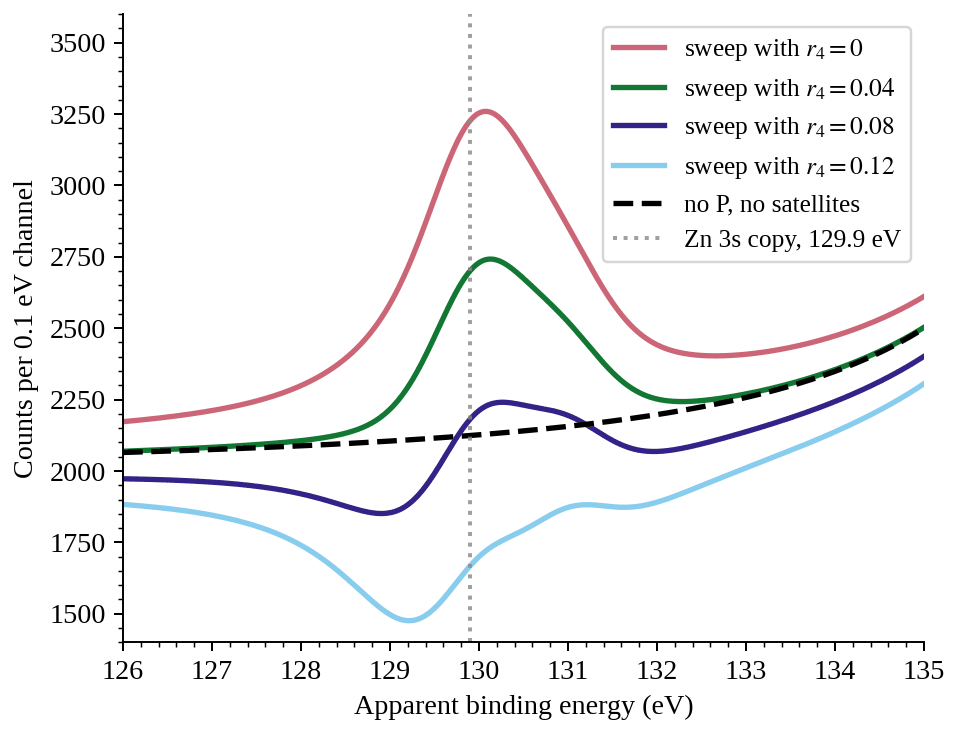

**Figure 1.** Simulated, noise-free Mg Kα photoelectron spectrum of zinc containing a trace of phosphorus, after recursive removal of the Kα₃ and Kα₄ satellites. The four solid curves come from the same record and differ only in $r_4$, the Kα₄ intensity relative to the main line assumed in the sweep; the record was built with $r_4=0.04$. The Kα₃ ratio is held at its true value, 0.08. Dashed: phosphorus-free zinc excited by the main line alone. Dotted: position of the Kα₄ copy of Zn 3s, whose parent peak lies at 140.0 eV, outside the plotted range.

The vertical spacing of the solid curves in Fig. 1 measures the height of a peak that the figure does not contain. For each channel, the sweep subtracts $r_4$ times the cleaned signal found 10.1 eV higher in binding energy. A change $\Delta r_4$ therefore moves the curve at 130.0 eV by approximately $-\Delta r_4\,S(140.1\ \mathrm{eV})$, where $S$ is the spectrum due to the main line alone. Dividing the separation of the salmon and light blue curves at the 130 eV tick by 0.12 gives $S\approx1.29\times10^4$ counts per channel. The value taken directly from the clean spectrum, near the top of Zn 3s, is $1.33\times10^4$. The shortfall of about 3% has the sign and size of the next-order terms, through which the sweep also acts on its own error. The spacing narrows on both sides of the dotted line because it follows the Zn 3s profile, displaced by 10.1 eV.

The same sensitivity converts the height of the phosphorus peak into an error of source calibration. At 130 eV, the gap between the green and dashed curves, divided by $1.29\times10^4$, corresponds to $\Delta r_4\approx0.047$. The phosphorus signal at this energy should thus be cancelled at an assumed $r_4\approx0.087$, and the dashed curve indeed passes between the dark blue and light blue curves there, much closer to the former. Cancellation at one energy does not restore the phosphorus-free spectrum, however. The subtracted zinc profile is broader than either phosphorus component, so the dark blue curve keeps a low hump with a hollow on each side. In the light blue curve the minimum lies to the left of the dotted line, since the phosphorus doublet partly fills the over-subtracted region from the right. The spacing calibrates the response to $r_4$ but does not identify its correct value; that requires a phosphorus-free zinc reference measured with the same source and analyser settings.